# Idempotence in the direct rotation

**Conventions.** Finite-dimensional space; $P$, $P'$ orthogonal projectors, $Q=1-P$, $Q'=1-P'$, $\|P-P'\|<1$. The direct rotation is

$$U=WN^{-1/2},\qquad W=P'P+Q'Q,\qquad N=1-(P-P')^2 .$$

**Assumption examined:** $P'^2=P'$.

## Where it enters

Replace $P'$ by a Hermitian $A$ with $\|P-A\|<1$, so that $N>0$. Let $D=A^2-A$ be the idempotence defect. Now $W=AP+(1-A)Q$. Use $A^2=A+D$, $(1-A)^2=1-A+D$ and $A(1-A)=-D$:

$$W^\dagger W=PAP+Q(1-A)Q+PDP+QDQ-PDQ-QDP,$$

$$N=1-(P-A)^2=PAP+Q(1-A)Q-D .$$

Subtract, with $D=PDP+QDQ+PDQ+QDP$:

$$W^\dagger W=N+2(PDP+QDQ).$$

- If $D=0$, then $W^\dagger W=N$ and $U$ is unitary. $N=PP'P+QQ'Q$ commutes with $P$, and $P'W=P'P=WP$, so $UPU^\dagger=P'$.
- If $D\neq0$, then $U_A=WN^{-1/2}$ obeys

$$U_A^\dagger U_A=1+2N^{-1/2}(PDP+QDQ)N^{-1/2}.$$

To first order in $D$, the departure from unitarity is the second term with $N$ evaluated at $D=0$.

## Dispersive doublet

Model: two-level transmon, one resonator mode, rotating-wave coupling $g$, detuning $\Delta=\nu_q-\nu_r>0$ (both as ordinary frequencies). In the basis $|{\downarrow},n+1\rangle,\ |{\uparrow},n\rangle$, up to a constant,

$$\frac{H}{h}=\Delta\begin{pmatrix}-\tfrac12&\lambda\\ \lambda&\tfrac12\end{pmatrix},\qquad \lambda=\frac{g\sqrt{n+1}}{\Delta}.$$

$P$ projects on the first state, $P'$ on the lower eigenstate:

$$P'=\frac12\left(1+\frac{\sigma_z-2\lambda\sigma_x}{\sqrt{1+4\lambda^2}}\right).$$

The principal angle is $\theta=\tfrac12\arctan2\lambda$, and $U=e^{i\theta\sigma_y}$.

Truncate $P'$ at first order in $\lambda$: $A=P-\lambda\sigma_x$. Then

$$D=\lambda^2\,1,\qquad N=(1-\lambda^2)\,1,\qquad W=1+i\lambda\sigma_y .$$

For $\lambda<1$,

$$U_A^\dagger U_A=s\,1,\qquad s=\frac{1+\lambda^2}{1-\lambda^2}=1+2\lambda^2+O(\lambda^4).$$

Also $U_A=\sqrt s\,e^{i\sigma_y\arctan\lambda}$, and $\arctan\lambda-\theta=\lambda^3+O(\lambda^5)$. Hence

$$U_A=(1+\lambda^2)\,U+O(\lambda^3).$$

The first correction is a rescaling; the angle error comes one order later.

## Effect on the level shift

The true splitting exceeds $\Delta$ by

$$\delta=\Delta\left(\sqrt{1+4\lambda^2}-1\right)=2\lambda^2\Delta+O(\lambda^4).$$

$U_A^\dagger HU_A$ is $s$ times a unitary transform of $H$, so its splitting exceeds $\Delta$ by

$$\delta_A=\Delta\left(s\sqrt{1+4\lambda^2}-1\right)=4\lambda^2\Delta+O(\lambda^4).$$

The lost idempotence doubles the leading dispersive shift.

The level shift in units of $\Delta$ is plotted against $\lambda$, for the true splitting and for the truncated projector, each with its leading term. Both shifts follow their leading terms at small $\lambda$; as $\lambda$ grows, $\delta$ falls below $2\lambda^2\Delta$ while $\delta_A$ rises above $4\lambda^2\Delta$, so their ratio grows beyond two.

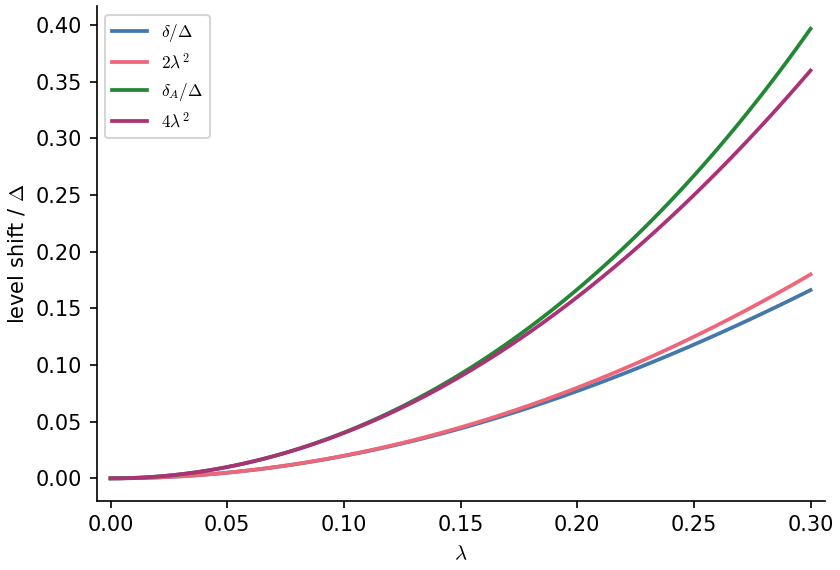

## Size

Assumed model parameters: $g=$ 80 MHz, $\Delta=$ 1000 MHz.

| $n$ | $\lambda$ | $s-1$ | $\delta$ (MHz) | $\delta_A$ (MHz) |
|---|---|---|---|---|
| 0 | 0.0800 | 0.0129 | 12.7 | 25.8 |
| 4 | 0.179 | 0.0661 | 62.1 | 132 |
| 9 | 0.253 | 0.137 | 121 | 274 |

In each row $\delta_A>2\delta$: the error in the shift is larger than the shift itself, although $s-1$ is below 0.15. Keeping $P'$ idempotent removes it, since then $D=0$ and $s=1$.